An electron in a thin sheet with randomly scattered repulsive impurities settles where chance has left a disc empty. Large empty discs are rare, while small ones squeeze the electron and raise its energy $E \propto 1/R^2$, where $R$ is the disc's radius. The total cost adds the disc's rarity to $E/k_\mathrm{B}T$. The model gives the disc hard walls; a wave that leaks in among the impurities would pay less. We imagine an endless sheet, where even the rarest disc exists somewhere, and cool the electron, always leaving it time to find the most favourable disc.

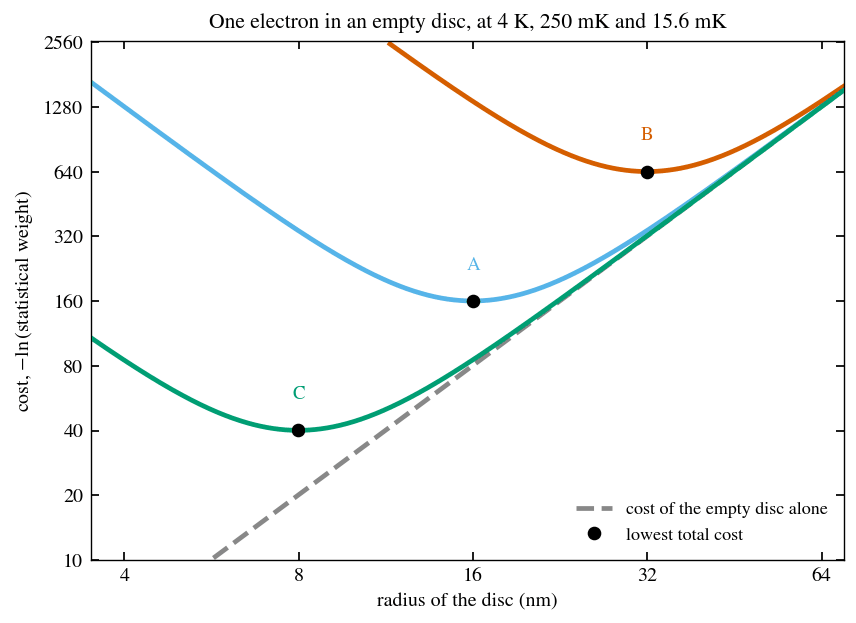

**Examiner:** Where does our electron start, at 4 K?

**Student:** On C. At the far left the disc's rarity costs almost nothing, so the curves show $E/k_\mathrm{B}T$. The warmest curve must be the lowest.

**Examiner:** Cool it to 250 mK. What happens to its disc?

**Student:** $k_\mathrm{B}T$ falls sixteenfold, so $E$ does too. The radius becomes four times as large.

**Examiner:** Compare the black dots on C and A.

**Student:** Only one labelled tick apart. The radius just doubles, so $E$ falls only fourfold.

**Examiner:** What was wrong with your larger disc?

**Student:** I'd follow the dashed line to four times C's radius, directly below B's dot. It reads about 320 there. The emptiness alone would cost twice A's entire minimum.

**Examiner:** So how does the electron at A's dot divide its cost?

**Student:** The dashed line below that dot is one tick lower, at half the total. The other half is $E/k_\mathrm{B}T$, about 80.

**Examiner:** And before cooling?

**Student:** The same split at C gives about 20. So the electron lost energy, yet measured in $k_\mathrm{B}T$ its energy rose fourfold!

**Examiner:** Because?

**Student:** Its energy falls only as $\sqrt{T}$: sixteenfold cooling, fourfold less energy. A still lower energy would need a disc too rare to be worth it.

**Examiner:** Now cool it to 15.6 mK. What is $E/k_\mathrm{B}T$?

**Student:** I read the cost at B's dot and halve it.